Dear colleague,

The exchange potential between the two $\pi_g$ orbitals of a model O$_2$ molecule can be computed from one-dimensional integrals, without a basis set. The tool is Neumann's expansion of $1/r_{12}$. I derive it for you twice, first from Poisson's equation and then from an integral identity. I then apply it to the exchange with $M=2$ and set out what each route assumes.

## Conventions and the result

I use atomic units. The nuclei A and B lie at $z=-c$ and $z=+c$, a distance $R=2c$ apart. The prolate spheroidal coordinates are $\xi=(r_A+r_B)/R\ge1$, $\eta=(r_A-r_B)/R\in[-1,1]$ and the azimuth $\varphi$. With $s$ the distance from the axis,

$$z=c\,\xi\eta,\qquad s=c\sqrt{(\xi^2-1)(1-\eta^2)},\qquad d^3r=c^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi. \tag{1}$$

$P_L$ is the Legendre polynomial, and the function of the second kind is

$$Q_L(x)=\frac12\int_{-1}^{1}\frac{P_L(y)}{x-y}\,dy,\qquad x>1. \tag{2}$$

Throughout, $m=|M|\le L$ and $N=(L-m)!/(L+m)!$. The associated functions are

$$P_L^m(\eta)=(1-\eta^2)^{m/2}\frac{d^mP_L}{d\eta^m},\quad P_L^m(\xi)=(\xi^2-1)^{m/2}\frac{d^mP_L}{d\xi^m},\quad Q_L^m(\xi)=(\xi^2-1)^{m/2}\frac{d^mQ_L}{d\xi^m}. \tag{3}$$

The products $P_L^m(\eta)e^{iM\varphi}$ are unnormalised spherical harmonics. They are orthogonal and complete with the measure $d\eta\,d\varphi$, and their squared norm is $4\pi/[(2L+1)N]$.

Let $\xi_<$ and $\xi_>$ be the smaller and the larger of $\xi_1\ne\xi_2$. The first statement to be proved is

$$\frac1{r_{12}}=\frac2R\sum_{L=0}^{\infty}\sum_{M=-L}^{L}(-1)^M(2L+1)\left[\frac{(L-m)!}{(L+m)!}\right]^2P_L^m(\xi_<)\,Q_L^m(\xi_>)\,P_L^m(\eta_1)\,P_L^m(\eta_2)\,e^{iM(\varphi_1-\varphi_2)}. \tag{4}$$

I abbreviate its radial part as

$$g_{Lm}(\xi_1,\xi_2)=(-1)^mN\,P_L^m(\xi_<)\,Q_L^m(\xi_>). \tag{5}$$

The second statement concerns potentials. Let each orbital be a real function of $\xi$ and $\eta$ times $e^{i\lambda\varphi}$, with integer $\lambda$. A pair density then has the form $\rho=\psi_b^*\psi_a=f(\xi,\eta)e^{iM\varphi}$ with $M=\lambda_a-\lambda_b$. I take it to be Lipschitz continuous and to decay exponentially. Its potential is $V(\mathbf r_1)=\int\rho(\mathbf r_2)\,r_{12}^{-1}\,d^3r_2$. For $a=b$ this is a Coulomb potential, with $M=0$. For equal spins, the exchange operator of orbital $b$ turns $\psi_a$ into $V\psi_b$.

Define the partial waves, as mean-square expansions on each spheroid of constant $\xi$, by

$$V=e^{iM\varphi}\sum_{L\ge m}V_L(\xi)P_L^m(\eta),\qquad(\xi^2-\eta^2)f=\sum_{L\ge m}\sigma_L(\xi)P_L^m(\eta). \tag{6}$$

The source carries the factor $\xi^2-\eta^2$ of the volume element, and orthogonality gives

$$\sigma_L(\xi)=\frac{(2L+1)N}{2}\int_{-1}^{1}(\xi^2-\eta^2)\,f\,P_L^m(\eta)\,d\eta. \tag{7}$$

The claim is that $V_L=4\pi c^2\int_1^\infty g_{Lm}(\xi,\xi')\,\sigma_L(\xi')\,d\xi'$, or, written out,

$$V_L(\xi)=4\pi c^2(-1)^mN\left[Q_L^m(\xi)\int_1^\xi P_L^m\sigma_L\,d\xi'+P_L^m(\xi)\int_\xi^\infty Q_L^m\sigma_L\,d\xi'\right]. \tag{8}$$

## First route: Poisson's equation

This route reaches (8) first and deduces (4) from it.

**Separation.** The potential is bounded, vanishes at infinity and obeys $\nabla^2V=-4\pi\rho$. By (1) the coordinates are orthogonal, with scale factors

$$h_\xi=c\sqrt{\frac{\xi^2-\eta^2}{\xi^2-1}},\qquad h_\eta=c\sqrt{\frac{\xi^2-\eta^2}{1-\eta^2}},\qquad h_\varphi=s.$$

The azimuthal term of the Laplacian splits into two, because

$$\frac{\xi^2-\eta^2}{(\xi^2-1)(1-\eta^2)}=\frac1{\xi^2-1}+\frac1{1-\eta^2}.$$

Therefore

$$c^2(\xi^2-\eta^2)\nabla^2=\partial_\xi(\xi^2-1)\partial_\xi+\frac{\partial_\varphi^2}{\xi^2-1}+\left[\partial_\eta(1-\eta^2)\partial_\eta+\frac{\partial_\varphi^2}{1-\eta^2}\right].$$

The bracket is the Laplacian on a unit sphere whose polar angle has the cosine $\eta$. It is self-adjoint, and $P_L^m(\eta)e^{iM\varphi}$ is its eigenfunction with eigenvalue $-L(L+1)$. Multiply Poisson's equation by $c^2(\xi^2-\eta^2)$ and project it on this eigenfunction. You obtain one ordinary differential equation for each $L$:

$$\mathcal D\,V_L\equiv\frac{d}{d\xi}\left[(\xi^2-1)\frac{dV_L}{d\xi}\right]-\left[L(L+1)+\frac{m^2}{\xi^2-1}\right]V_L=-4\pi c^2\sigma_L. \tag{9}$$

**Homogeneous solutions.** With zero on the right, (9) is the associated Legendre equation, solved by $P\equiv P_L^m(\xi)$ and $Q\equiv Q_L^m(\xi)$. Writing $P_L(y)=P_L(x)+[P_L(y)-P_L(x)]$ in (2) shows that $Q_L$ is $\tfrac12P_L\ln[(\xi+1)/(\xi-1)]$ plus a polynomial. As $\xi\to1$, $Q$ therefore diverges, logarithmically for $m=0$ and as $(\xi-1)^{-m/2}$ otherwise. $P$ behaves as $(\xi-1)^{m/2}$.

For large $\xi$, let $k_L$ be the leading coefficient of $P_L$ and expand (2) in powers of $y/x$. Powers of $y$ below the $L$th are orthogonal to $P_L$, and $\int_{-1}^1y^LP_L\,dy=2/[(2L+1)k_L]$. Hence $Q_L\simeq\xi^{-L-1}/[(2L+1)k_L]$, and the $m$ derivatives in (3) give

$$P\simeq k_L\frac{L!}{(L-m)!}\,\xi^L,\qquad Q\simeq\frac{(-1)^m}{(2L+1)k_L}\frac{(L+m)!}{L!}\,\xi^{-L-1}. \tag{10}$$

So $Q$ violates the condition at $\xi=1$, and $P$ violates the condition at infinity. No nonzero combination satisfies both, and the solution of (9) that satisfies both is unique.

**The Wronskian.** The combination $P\,\mathcal DQ-Q\,\mathcal DP$ vanishes and equals the derivative of $(\xi^2-1)(PQ'-P'Q)$. This quantity is thus a constant, which (10) evaluates at infinity. The derivatives of the two powers supply $-(L+1)-L=-(2L+1)$, and $k_L$ cancels:

$$(\xi^2-1)(PQ'-P'Q)=-\frac{(-1)^m}{N}. \tag{11}$$

**The potential.** Call the bracket in (8) $U$. In its first derivative the two terms from the limits of integration cancel, leaving

$$U'=Q'\int_1^\xi P\sigma_L\,d\xi'+P'\int_\xi^\infty Q\sigma_L\,d\xi'.$$

Multiply by $\xi^2-1$ and differentiate again. In $\mathcal DU$ the integrals are multiplied by $\mathcal DQ$ and $\mathcal DP$, which vanish, and the limits contribute

$$\mathcal DU=(\xi^2-1)(PQ'-P'Q)\,\sigma_L=-\frac{(-1)^m}{N}\,\sigma_L.$$

Thus $4\pi c^2(-1)^mNU$ solves (9). It is bounded at $\xi=1$, since $\sigma_L$ is bounded and, in each product, the vanishing factor offsets the divergent one. It vanishes at infinity by (10) and the exponential decay of $\sigma_L$. Uniqueness now proves (8).

**The kernel.** Choose a density with $(\xi^2-\eta^2)\rho=\sigma(\xi)P_L^m(\eta)e^{iM\varphi}$, where $\sigma$ is smooth and vanishes outside a short interval that contains neither $1$ nor $\xi_1$. Its potential has a single partial wave. Equate the Coulomb integral for that potential with (8). Since $\sigma$ is otherwise arbitrary, the integrands in $\xi_2$ agree:

$$\int_0^{2\pi}\!\!\int_{-1}^{1}\frac{P_L^m(\eta_2)e^{iM\varphi_2}}{r_{12}}\,d\eta_2\,d\varphi_2=\frac{4\pi}{c}\,g_{Lm}(\xi_1,\xi_2)\,P_L^m(\eta_1)e^{iM\varphi_1}. \tag{12}$$

For $\xi_1\ne\xi_2$, $1/r_{12}$ is a smooth function on the sphere $(\eta_2,\varphi_2)$, so its series in spherical harmonics converges to it. The coefficient of $P_L^m(\eta_2)e^{-iM\varphi_2}$ is (12) divided by the squared norm. This gives

$$\frac1{r_{12}}=\frac1c\sum_{L,M}(2L+1)\,N\,g_{Lm}(\xi_1,\xi_2)\,P_L^m(\eta_1)P_L^m(\eta_2)\,e^{iM(\varphi_1-\varphi_2)}, \tag{13}$$

which is (4), by (5) and $1/c=2/R$.

## Second route: an average over an auxiliary angle

This route starts from the distance formula, reaches (4) first and deduces (8) from it.

**The distance as a difference of squares.** Put $\Delta=\varphi_1-\varphi_2$ and

$$\alpha=\sqrt{(\xi_1^2-1)(\xi_2^2-1)},\qquad\beta=\sqrt{(1-\eta_1^2)(1-\eta_2^2)}.$$

From (1), $s^2+z^2=c^2(\xi^2+\eta^2-1)$ and $s_1s_2=c^2\alpha\beta$, so

$$\frac{r_{12}^2}{c^2}=\xi_1^2+\xi_2^2+\eta_1^2+\eta_2^2-2-2\xi_1\xi_2\eta_1\eta_2-2\alpha\beta\cos\Delta.$$

Substitute $\xi_1^2+\xi_2^2-1=\xi_1^2\xi_2^2-\alpha^2$ and $\eta_1^2+\eta_2^2-1=\eta_1^2\eta_2^2-\beta^2$. The result is

$$\frac{r_{12}^2}{c^2}=A^2-B^2,\qquad A=\xi_1\xi_2-\eta_1\eta_2,\qquad B=\left|\alpha+\beta e^{-i\Delta}\right|. \tag{14}$$

**Removing the square root.** For $A>B\ge0$ and any phase $t_0$, the elementary integral

$$\frac1{2\pi}\int_0^{2\pi}\frac{dt}{A-B\cos(t-t_0)}=\frac1{\sqrt{A^2-B^2}}$$

holds. Define

$$Z(t)=\xi_1\xi_2-\alpha\cos t,\qquad W(t)=\eta_1\eta_2+\beta\cos(t-\Delta).$$

Two cosines of the same period add to a single one, here of amplitude $B$, so $Z-W=A-B\cos(t-t_0)$ for a suitable $t_0$.

$W$ is the cosine of the angle between two unit vectors, so $|W|\le1$. With $\xi_i=\cosh u_i$, $u_i\ge0$, and $\delta=|u_1-u_2|$, the smallest value of $Z$ is $\cosh\delta$, which exceeds 1 when $\xi_1\ne\xi_2$. Hence $Z-W>0$ for every $t$, which is the condition $A>B$, and

$$\frac1{r_{12}}=\frac1{2\pi c}\int_0^{2\pi}\frac{dt}{Z(t)-W(t)}. \tag{15}$$

The two $\xi$ coordinates now sit in $Z$, and all four angular coordinates sit in $W$.

**Expanding the denominator.** By definition (2), the Legendre coefficients of $1/(Z-W)$, as a function of $W$, are $(2L+1)Q_L(Z)$:

$$\frac1{Z-W}=\sum_{L=0}^\infty(2L+1)\,Q_L(Z)\,P_L(W). \tag{16}$$

To establish convergence, use Heine's integral, valid for $v>0$:

$$Q_L(\cosh v)=\int_0^\infty\frac{d\theta}{(\cosh v+\sinh v\cosh\theta)^{L+1}}.$$

The base in the denominator is at least $e^v$ and increases with $v$. It follows that

$$0<Q_L(Z)\le Q_L(\cosh\delta)\le e^{-L\delta}Q_0(\cosh\delta). \tag{17}$$

Since $|P_L(W)|\le1$, the series (16) converges uniformly in $t$, and by completeness of the Legendre polynomials its sum is the left side. You may therefore integrate term by term:

$$\frac1{r_{12}}=\frac1c\sum_{L=0}^\infty(2L+1)\,\frac1{2\pi}\int_0^{2\pi}Q_L(Z)\,P_L(W)\,dt. \tag{18}$$

**The two addition theorems.** The addition theorem of spherical harmonics gives $P_L(W)$ as a finite Fourier series:

$$P_L(W)=\sum_{M=-L}^{L}N\,P_L^m(\eta_1)P_L^m(\eta_2)\,e^{iM(\Delta-t)}. \tag{19}$$

The average in (18) thus picks out the Fourier coefficients of $Q_L(Z)$ with $m\le L$. These are given by the addition theorem for Legendre functions of the second kind. For $1<\xi_<<\xi_>$, $m\le L$ and the convention (3), it reads

$$\frac1{2\pi}\int_0^{2\pi}Q_L(\xi_1\xi_2-\alpha\cos t)\,e^{-iMt}\,dt=(-1)^mN\,P_L^m(\xi_<)\,Q_L^m(\xi_>). \tag{20}$$

Insert (19) into (18) and apply (20) to each term. Each theorem contributes one factor $N$, and the second contributes the sign $(-1)^m=(-1)^M$. With $1/c=2/R$ the result is (4), which extends to $\xi_<=1$ by continuity.

**The potential.** By (6), $V_L(\xi_1)$ is the projection of $V$ on $P_L^m(\eta_1)e^{iM\varphi_1}$, divided by the squared norm. The Coulomb integral converges absolutely, so Fubini's theorem lets you project before integrating over $\mathbf r_2$. The surface $\xi_2=\xi_1$ has zero volume. Away from it, (17) makes the sum over $L$ converge uniformly in the angles, and the projection selects one term of (4):

$$V_L(\xi_1)=\frac{(2L+1)N}{c}\int g_{Lm}(\xi_1,\xi_2)\,P_L^m(\eta_2)\,e^{-iM\varphi_2}\rho(\mathbf r_2)\,d^3r_2.$$

The integral over $\varphi_2$ gives $2\pi$, and the integral over $\eta_2$ is the one in (7). What remains is $4\pi c^2\int g_{Lm}\sigma_L\,d\xi_2$, and splitting the range at $\xi_2=\xi_1$ gives (8).

## The atomic limit and the exchange integral

Let $c\to0$ at fixed $r=c\xi$, so that $\eta\to\cos\theta$, with $\theta$ the polar angle. By (10), $(2L+1)g_{Lm}/c\to r_<^L/r_>^{L+1}$. If $f_L(r)$ is the coefficient of $P_L^m(\cos\theta)$ in $f$, then (8) becomes

$$V_L\to\frac{Y^L(r)}{r},\qquad Y^L(r)=r\int_0^\infty\frac{r_<^L}{r_>^{L+1}}\,\frac{4\pi r'^2f_L(r')}{2L+1}\,dr'.$$

This has the form of Hartree's function $Y^k$ with $k=L$, with $4\pi r^2f_L/(2L+1)$ as the radial source. At finite $R$, the functions $P_L^m$ and $Q_L^m$ take the places of the two powers of $r$, and the radial kernel depends on $m$ as well as on $L$.

The kernel $(2L+1)\,g_{Lm}(\xi,\xi')$ is plotted against $\xi$ for $m=2$, $L=2,4,6$ and a source on the spheroid $\xi'=2$, together with the atomic form $\xi_<^L/\xi_>^{L+1}$ for the lowest and the highest of these waves. It has a cusp at the source and falls away on both sides, the more steeply the larger $L$ is. Far outside it decays with the same power $\xi^{-L-1}$ as the atomic form, though with a smaller coefficient, while towards the segment between the nuclei it vanishes as $\xi^2-1$ and the atomic form stays finite.

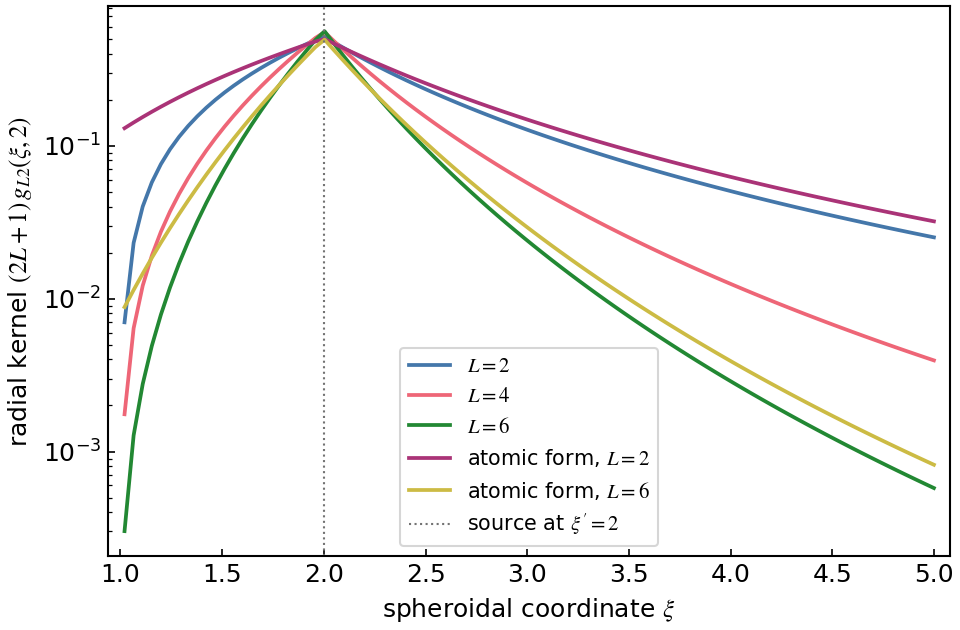

The exchange integral is $K=\int\rho^*V\,d^3r$. By (6) and orthogonality it is a sum $K=\sum_LK_L$. The symmetry of $g_{Lm}$ makes the regions $\xi'<\xi$ and $\xi'>\xi$ contribute equally, so

$$K_L=\frac{4\pi c^3}{(2L+1)N}\int_1^\infty\sigma_LV_L\,d\xi=(-1)^m\frac{32\pi^2c^5}{2L+1}\int_1^\infty d\xi\;\sigma_LQ_L^m\int_1^\xi d\xi'\,\sigma_LP_L^m. \tag{21}$$

Eliminating $\sigma_L$ with (9) and integrating by parts, with vanishing boundary terms, gives

$$K_L=\frac{c}{(2L+1)N}\int_1^\infty\left\{(\xi^2-1)V_L'^2+\left[L(L+1)+\frac{m^2}{\xi^2-1}\right]V_L^2\right\}d\xi\ge0.$$

For given orbitals, a sum truncated in $L$ is therefore a lower bound on $K$.

## Exchange with M = 2 in a model of O₂

As a model of the process gas O$_2$, take two electrons outside closed shells, in the assumed orbitals

$$\psi_\pm=C\sqrt{(\xi^2-1)(1-\eta^2)}\;\eta\;e^{-q\xi/2}\,e^{\pm i\varphi}.$$

They are even under the inversion $\eta\to-\eta$, $\varphi\to\varphi+\pi$, so they have $\pi_g$ symmetry. I use an assumed distance $R$ = 0.12 nm and an assumed exponent $q$ = 5. Normalisation with (1) gives

$$C^2=\frac1{2\pi c^3S},\qquad S=\int_1^\infty(\xi^2-1)\left(\frac{4\xi^2}{15}-\frac4{35}\right)e^{-q\xi}\,d\xi.$$

The pair density $\psi_-^*\psi_+$ has $M=2$, so its partial waves start at $L=2$. The exchange term $V\psi_-$ varies as $e^{i\varphi}$, as does the orbital $\psi_+$ in whose equation it stands. The source is

$$(\xi^2-\eta^2)f=C^2(\xi^2-1)e^{-q\xi}\,(1-\eta^2)(\xi^2\eta^2-\eta^4).$$

Now $P_L^2(\eta)=(1-\eta^2)P_L''(\eta)$, and

$$\eta^2=\tfrac1{21}P_2''+\tfrac2{105}P_4'',\qquad\eta^4=\tfrac1{63}P_2''+\tfrac4{385}P_4''+\tfrac8{3465}P_6''.$$

The expansion of this source thus ends after three terms. They are $\sigma_L=C^2\tau_L$, with $\tau_L=(\xi^2-1)\,b_L\,e^{-q\xi}$ and

$$b_2=\frac{3\xi^2-1}{63},\qquad b_4=\frac{22\xi^2-12}{1155},\qquad b_6=-\frac8{3465}.$$

For the lowest wave $N=1/24$, and the radial functions are

$$P_2^2(\xi)=3(\xi^2-1),\qquad Q_2^2(\xi)=\frac32(\xi^2-1)\ln\frac{\xi+1}{\xi-1}-\frac{3\xi^3-5\xi}{\xi^2-1}.$$

By (10) this wave decays most slowly, with $Q_2^2\simeq8/(5\xi^3)$. Orthogonality gives the mean square distance of an electron from the axis as $\langle s^2\rangle=\frac{16c^2}{15S}\int_1^\infty\tau_2P_2^2\,d\xi$. Far from the molecule, (8) then becomes the quadrupole potential

$$V\simeq\frac38\,\langle s^2\rangle\,\frac{\sin^2\theta\;e^{2i\varphi}}{r^3},$$

where the model has $\langle s^2\rangle$ = 0.371 Å².

Inserting $C^2$ into (21) gives

$$K_L=\frac{16}{(2L+1)\,R\,S^2}\int_1^\infty d\xi\;\tau_LQ_L^2\int_1^\xi d\xi'\,\tau_LP_L^2,$$

with the following values.

| $L$ | $K_L$ (meV) | Share of $K$ (%) |
|---|---|---|
| 2 | 992 | 66.3 |
| 4 | 497 | 33.2 |
| 6 | 6.63 | 0.443 |

Their sum is $K$ = 1.50 eV.

To turn this into level spacings for you, I keep the same orbitals in all states of the configuration. The one-electron energies and the interaction with the closed shells are then common to these states. Since $|\psi_+|^2=|\psi_-|^2$, there is a single Coulomb integral $J$. The repulsion of the two electrons is

- $J-K$ for the antisymmetric spatial function $(\psi_+\psi_--\psi_-\psi_+)/\sqrt2$, the term $^3\Sigma_g^-$;
- $J$ for $\psi_+\psi_+$ and $\psi_-\psi_-$, the term $^1\Delta_g$;
- $J+K$ for the symmetric function $(\psi_+\psi_-+\psi_-\psi_+)/\sqrt2$, the term $^1\Sigma_g^+$.

The two singlets of the model lie 1.50 eV and 2.99 eV above its triplet. These spacings rest on the assumed orbitals, $R$ and $q$, and are the model's values, not those of the real molecule.

## What each route assumes

**Both routes** assume the interaction $1/r_{12}$ in unbounded space, two distinct foci, the convention (3), and $\xi_1\ne\xi_2$ for the pointwise series (4). Both use the orthogonality of the spherical harmonics. The reduction to a single $M$ rests on orbitals of definite azimuthal quantum number. Neither route uses the nuclear charges or requires the orbitals to solve the Hartree–Fock equations. Equation (8) therefore holds for unlike nuclei too, and at each step of a self-consistent iteration whose densities meet the stated conditions.

**The first route** assumes that the Coulomb integral solves Poisson's equation with a twice differentiable potential, which the Lipschitz condition on the density ensures. It needs the separation of the Laplacian, the completeness of the spherical harmonics and the two solutions of the associated Legendre equation. It imposes two boundary conditions: boundedness on the segment between the nuclei assigns $P_L^m$ to $\xi_<$, and decay at infinity assigns $Q_L^m$ to $\xi_>$. One factor $N$ in (4) comes from the angular norm, while the other factor and the sign come from the Wronskian (11). It uses no addition theorem, and it supplies the differential equation (9), from which $K_L\ge0$ followed.

**The second route** solves no differential equation and imposes no boundary condition. It assumes the Euclidean distance formula, the completeness of the Legendre polynomials, Heine's integral and the addition theorems (19) and (20). Those theorems supply the two factors $N$, and (20) supplies the sign and the assignment of $\xi_<$ and $\xi_>$. For the step to (8), a bounded, exponentially decaying density suffices, with no condition of continuity. Its condition $\delta>0$ also controls the convergence: by (17) and (18), stopping (4) at $L=L_{\max}$ leaves an error of at most

$$\frac2R\,Q_0(\cosh\delta)\sum_{L>L_{\max}}(2L+1)\,e^{-L\delta},$$

uniformly in the four angular coordinates.